\section*{Margin comments on the Levich--Dogonadze--Kuznetsov rate in the normal region}

\paragraph{1. The system and its signs.}
A metal line serves as an electrode and faces an electrolyte that holds a one-electron redox couple. The reactant sits at a fixed place near the metal. Write $e>0$ for the elementary charge, $k_{\mathrm B}$ for Boltzmann's constant and $\varepsilon$ for the energy of a metal electron counted from the Fermi level. The overpotential $\eta$ is zero where moving an electron from the Fermi level to the oxidised species costs no free energy. The whole change of electrode potential is taken to fall between metal and reactant. Raising the electrode potential by $\eta$ lowers the Fermi level by $e\eta$ relative to the couple, so reduction from level $\varepsilon$ has the reaction free energy
\begin{equation}
\Delta G(\varepsilon)=e\eta-\varepsilon .
\label{eq:dg}
\end{equation}
Negative $\eta$ therefore favours reduction.

\paragraph{2. The remaining premises.}
(a) The coupling $V$ between a metal level and the reactant is weak enough for Fermi's golden rule. (b) The nuclei are classical. (c) The vertical energy gap $X$, which is the energy after transfer minus the energy before it at fixed nuclei, has a Gaussian distribution in the equilibrium of the oxidised state. (d) The metal electrons are independent and keep the Fermi--Dirac occupation
\begin{equation}
f(\varepsilon)=\frac{1}{1+\exp(\varepsilon/k_{\mathrm B}T)} .
\label{eq:f}
\end{equation}
(e) The density of states $\rho$ and $|V|^2$ do not depend on $\varepsilon$ or $\eta$, and the band is taken to extend over all energies.

\paragraph{3. Why one parameter fixes both the mean and the width of the gap.}
Let $X$ have mean $m$ and variance $\sigma^2$, and define the reorganisation energy as $\lambda=m-\Delta G$. For classical nuclei the ratio of the partition functions after and before transfer is the average of $\exp(-X/k_{\mathrm B}T)$ over the initial state. The Gaussian average gives
\begin{equation}
e^{-\Delta G/k_{\mathrm B}T}
=\left\langle e^{-X/k_{\mathrm B}T}\right\rangle
=\exp\!\left[-\frac{m}{k_{\mathrm B}T}+\frac{\sigma^2}{2(k_{\mathrm B}T)^2}\right].
\label{eq:cumulant}
\end{equation}
Taking logarithms yields $m-\Delta G=\sigma^2/(2k_{\mathrm B}T)$, hence $\sigma^2=2\lambda k_{\mathrm B}T$. A change of $\varepsilon$ or $\eta$ adds a constant to $X$. It moves $m$ and leaves $\sigma^2$, and so $\lambda$, unchanged.

\paragraph{4. From one level to the whole metal.}
The golden rule with classical nuclei gives an occupied level the rate $(2\pi/\hbar)|V|^2\langle\delta(X)\rangle$. The average of the delta function is the Gaussian density at $X=0$, with mean $\lambda+e\eta-\varepsilon$ and variance $2\lambda k_{\mathrm B}T$. Summing over levels, each weighted by its occupation, gives
\begin{equation}
k_{\mathrm{red}}=\frac{k_{\mathrm{lim}}}{\sqrt{4\pi\lambda k_{\mathrm B}T}}
\int_{-\infty}^{\infty} f(\varepsilon)
\exp\!\left[-\frac{(\lambda+e\eta-\varepsilon)^2}{4\lambda k_{\mathrm B}T}\right]d\varepsilon ,
\qquad
k_{\mathrm{lim}}=\frac{2\pi}{\hbar}\rho|V|^2 .
\label{eq:rate}
\end{equation}
The name $k_{\mathrm{lim}}$ is earned as follows. Put $\varepsilon=y+\lambda+e\eta$. As $\eta\to-\infty$ the factor $f(y+\lambda+e\eta)$ tends to 1 at each $y$ and never exceeds 1. By dominated convergence the integral tends to that of the Gaussian, which is $\sqrt{4\pi\lambda k_{\mathrm B}T}$, so $k_{\mathrm{red}}\to k_{\mathrm{lim}}$.

\paragraph{5. Where $\alpha$ comes from.}
Define
\begin{equation}
\alpha=\frac{\lambda+e\eta}{2\lambda},\qquad
x=\frac{\varepsilon}{k_{\mathrm B}T},\qquad
g=\frac{k_{\mathrm B}T}{4\lambda}.
\label{eq:defs}
\end{equation}
The normal region $|e\eta|<\lambda$ is the same as $0<\alpha<1$. Expanding the square in (\ref{eq:rate}) gives
\begin{equation}
\frac{(\lambda+e\eta-\varepsilon)^2}{4\lambda k_{\mathrm B}T}
=\frac{(\lambda+e\eta)^2}{4\lambda k_{\mathrm B}T}-\alpha x+g x^2 .
\label{eq:square}
\end{equation}
The first term does not depend on the level and leaves the integral. With $d\varepsilon=k_{\mathrm B}T\,dx$,
\begin{equation}
k_{\mathrm{red}}=k_{\mathrm{lim}}\,
\frac{k_{\mathrm B}T}{\sqrt{4\pi\lambda k_{\mathrm B}T}}\,
\exp\!\left[-\frac{(\lambda+e\eta)^2}{4\lambda k_{\mathrm B}T}\right]J_g(\alpha),
\quad
J_g(\alpha)=\int_{-\infty}^{\infty}\frac{e^{\alpha x}}{1+e^{x}}\,e^{-gx^2}dx .
\label{eq:J}
\end{equation}
No approximation has entered between (\ref{eq:rate}) and (\ref{eq:J}).

\paragraph{6. The integral that gives the sine.}
Set $g=0$ and integrate $F(z)=e^{\alpha z}/(1+e^{z})$ anticlockwise around the rectangle with corners $\pm R$ and $\pm R+2\pi i$. On the right side $|F|\le e^{\alpha R}/(e^{R}-1)$, which vanishes as $R\to\infty$ because $\alpha<1$. On the left side $|F|\le e^{-\alpha R}/(1-e^{-R})$, which vanishes because $\alpha>0$. On the upper edge $F(x+2\pi i)=e^{2\pi i\alpha}F(x)$, and this edge is run backwards. The enclosed pole at $z=i\pi$ has residue $e^{i\pi\alpha}/e^{i\pi}=-e^{i\pi\alpha}$. Therefore
\begin{equation}
\left(1-e^{2\pi i\alpha}\right)J_0=-2\pi i\,e^{i\pi\alpha}
\quad\Longrightarrow\quad
J_0(\alpha)=\frac{\pi}{\sin\pi\alpha}.
\label{eq:sine}
\end{equation}

\paragraph{7. What dropping $e^{-gx^2}$ costs.}
Write $M_n=\int x^n e^{\alpha x}(1+e^x)^{-1}dx$. For $\alpha$ in a closed interval $[a,b]$ inside $(0,1)$, the integrand is bounded by the integrable function $|x|^n(e^{ax}+e^{bx})/(1+e^x)$. Differentiation under the integral is thus allowed, and $M_n$ is the $n$th derivative of $J_0$. In particular
\begin{equation}
\frac{M_2}{J_0}=\frac{J_0''(\alpha)}{J_0(\alpha)}
=\pi^2\,\frac{1+\cos^2\pi\alpha}{\sin^2\pi\alpha}.
\label{eq:M2}
\end{equation}
For $u\ge0$ one has $1-u\le e^{-u}\le1$. Putting $u=gx^2$ and integrating against the positive weight gives
\begin{equation}
1-\frac{\pi^2k_{\mathrm B}T}{4\lambda}\,\frac{1+\cos^2\pi\alpha}{\sin^2\pi\alpha}
\;\le\;\frac{J_g(\alpha)}{J_0(\alpha)}\;\le\;1 .
\label{eq:bound}
\end{equation}
This states what ``$\lambda\gg k_{\mathrm B}T$ and $\alpha$ well inside $(0,1)$'' has to mean: the term subtracted on the left must be small. It grows without limit as $\alpha$ approaches 0 or 1. Under that condition $J_g$ may be replaced by $J_0$, and
\begin{equation}
k_{\mathrm{red}}\simeq
\frac{k_{\mathrm{lim}}}{\sqrt{4\pi\lambda k_{\mathrm B}T}}\,
\frac{\pi k_{\mathrm B}T}{\sin\pi\alpha}\,
\exp\!\left[-\frac{(\lambda+e\eta)^2}{4\lambda k_{\mathrm B}T}\right].
\label{eq:main}
\end{equation}
By (\ref{eq:bound}) the right side is also an upper bound on the rate (\ref{eq:rate}) throughout the normal region.

\paragraph{8. Which electron level dominates.}
At leading order the contribution per unit energy is proportional to $e^{\alpha x}/(1+e^x)$. Its logarithm has the derivative $\alpha-e^x/(1+e^x)=\alpha-(1-f)$ and the second derivative $-f(1-f)<0$. There is thus a single maximum, at
\begin{equation}
1-f(\varepsilon^*)=\alpha,
\qquad
\varepsilon^*=k_{\mathrm B}T\ln\frac{\alpha}{1-\alpha}
=k_{\mathrm B}T\ln\frac{\lambda+e\eta}{\lambda-e\eta}.
\label{eq:level}
\end{equation}
The level lies at the Fermi level for $\eta=0$ and below it for $\eta<0$.

\paragraph{9. Does the dropped factor move that level?}
With $e^{-gx^2}$ kept, the maximum $x_g$ obeys $1-f+2gx_g=\alpha$, with $f$ taken at $x_g$. The left side rises strictly with $x_g$, so the root is unique. Let $x^*=\varepsilon^*/k_{\mathrm B}T$. At $x=0$ the left side equals $1/2$, and at $x=x^*$ it equals $\alpha+2gx^*$. Hence $x_g$ lies between 0 and $x^*$, or equals both when $\alpha=1/2$. The slope of $1-f$ is $f(1-f)$, which falls as $|x|$ grows and is therefore at least $\alpha(1-\alpha)$ between $x_g$ and $x^*$. Subtracting the two conditions and using the mean value theorem gives
\begin{equation}
|x^*-x_g|\le\frac{2g|x_g|}{\alpha(1-\alpha)}
\le\frac{k_{\mathrm B}T}{2\lambda}\,\frac{|x^*|}{\alpha(1-\alpha)} .
\label{eq:shift}
\end{equation}
At fixed $\alpha$ the shift vanishes as $k_{\mathrm B}T/\lambda\to0$.

\paragraph{10. Why the peak does not give the prefactor.}
One might replace the weight by a Gaussian fitted at its maximum. At $\alpha=1/2$ the weight has height $1/2$ and its logarithm has curvature $-1/4$, so this estimate of $J_0$ is $\tfrac12\sqrt{8\pi}=\sqrt{2\pi}$ instead of $\pi$. The ratio $\sqrt{2/\pi}$ contains no $\lambda$ and does not approach 1 for large $\lambda$. Condition (\ref{eq:level}) locates the level, while the prefactor needs the integral (\ref{eq:sine}).

\paragraph{11. The first correction at $\eta=0$.}
Here $\alpha=1/2$, and $k^0$ denotes $k_{\mathrm{red}}$ at $\eta=0$. Put $\alpha=1/2+s$ and expand (\ref{eq:sine}):
\begin{equation}
J_0\!\left(\tfrac12+s\right)=\frac{\pi}{\cos\pi s}
=\pi\left[1+\frac{(\pi s)^2}{2!}+\frac{5(\pi s)^4}{4!}+\cdots\right].
\label{eq:sec}
\end{equation}
The coefficient of $s^n/n!$ is $M_n$, so $M_2/J_0=\pi^2$ and $M_4/J_0=5\pi^4$. The function $1-u+u^2/2-e^{-u}$ is zero at $u=0$ and has the derivative $e^{-u}-1+u\ge0$. Hence $e^{-u}\le1-u+u^2/2$ for $u\ge0$. Together with $e^{-u}\ge1-u$ this gives, for $b=\pi^2k_{\mathrm B}T/(4\lambda)$,
\begin{equation}
1-b\;\le\;\frac{k^0}{k^0_{\mathrm{lead}}}\;\le\;1-b+\tfrac52 b^2,
\qquad
k^0_{\mathrm{lead}}=k_{\mathrm{lim}}\sqrt{\frac{\pi k_{\mathrm B}T}{4\lambda}}\;
e^{-\lambda/4k_{\mathrm B}T}.
\label{eq:bracket}
\end{equation}
The two sides differ by a term of order $b^2$. The first correction is thereby fixed:
\begin{equation}
k^0=k_{\mathrm{lim}}\sqrt{\frac{\pi k_{\mathrm B}T}{4\lambda}}\;
e^{-\lambda/4k_{\mathrm B}T}
\left[1-\frac{\pi^2k_{\mathrm B}T}{4\lambda}
+O\!\left(\frac{(k_{\mathrm B}T)^2}{\lambda^2}\right)\right].
\label{eq:k0}
\end{equation}

\paragraph{12. Numbers for a low reorganisation energy.}
Take the model metal line at 300 K and $\eta=0$, with an assumed reorganisation energy of 0.2 eV. Then $k_{\mathrm B}T$ is 25.9 meV and the dominant level is the Fermi level. Under the leading weight the contributing levels have a root-mean-square spread $\pi k_{\mathrm B}T$ of 81.2 meV. The dropped Gaussian has the standard deviation $\sqrt{2\lambda k_{\mathrm B}T}$ of 102 meV. Half the squared ratio of these widths is $b$, which comes to 31.9\,\%.

The leading formula gives $k^0$ as 4.61\,\% of $k_{\mathrm{lim}}$, and the first correction lowers this to 3.14\,\%. Numerical integration of (\ref{eq:rate}) gives 3.71\,\%. The ratio $k^0/k^0_{\mathrm{lead}}$ is thus 0.805, inside the bracket from 0.681 to 0.935 set by (\ref{eq:bracket}). The first correction subtracts 31.9\,\% of the leading value, whereas the integral lies 19.5\,\% below it. In this model the corrected formula is too low, the leading one is too high, and the corrected one is the closer of the two.

How do the leading and the corrected formula approach the integral as $\lambda$ grows? The plot shows the ratio $k^0/k^0_{\mathrm{lead}}$ against $\lambda$ at 300 K and $\eta=0$, between the two sides of (\ref{eq:bracket}). The lower side, which is the first correction, closes on the integrated ratio well before that ratio comes near 1, the value for the leading formula.

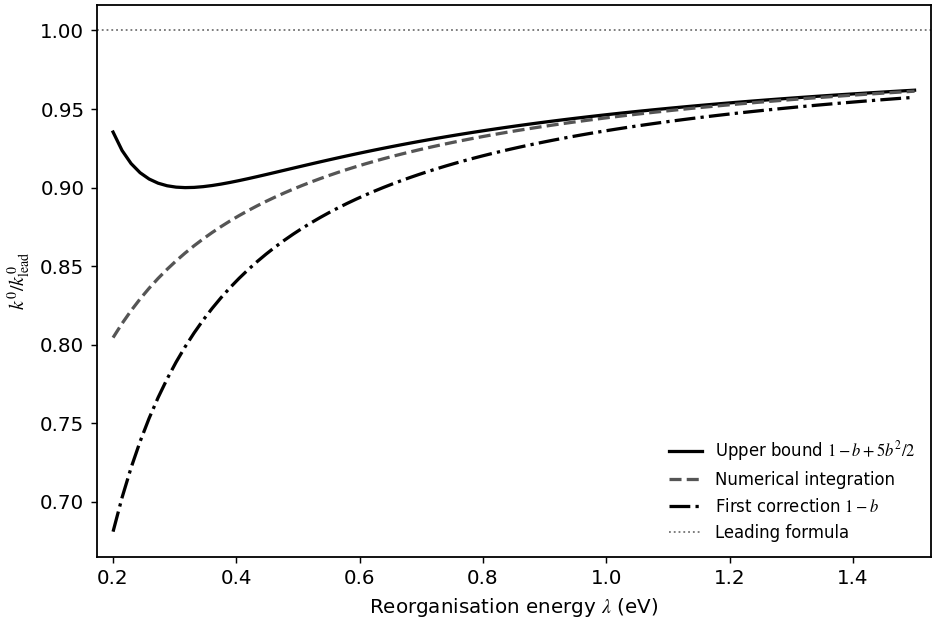

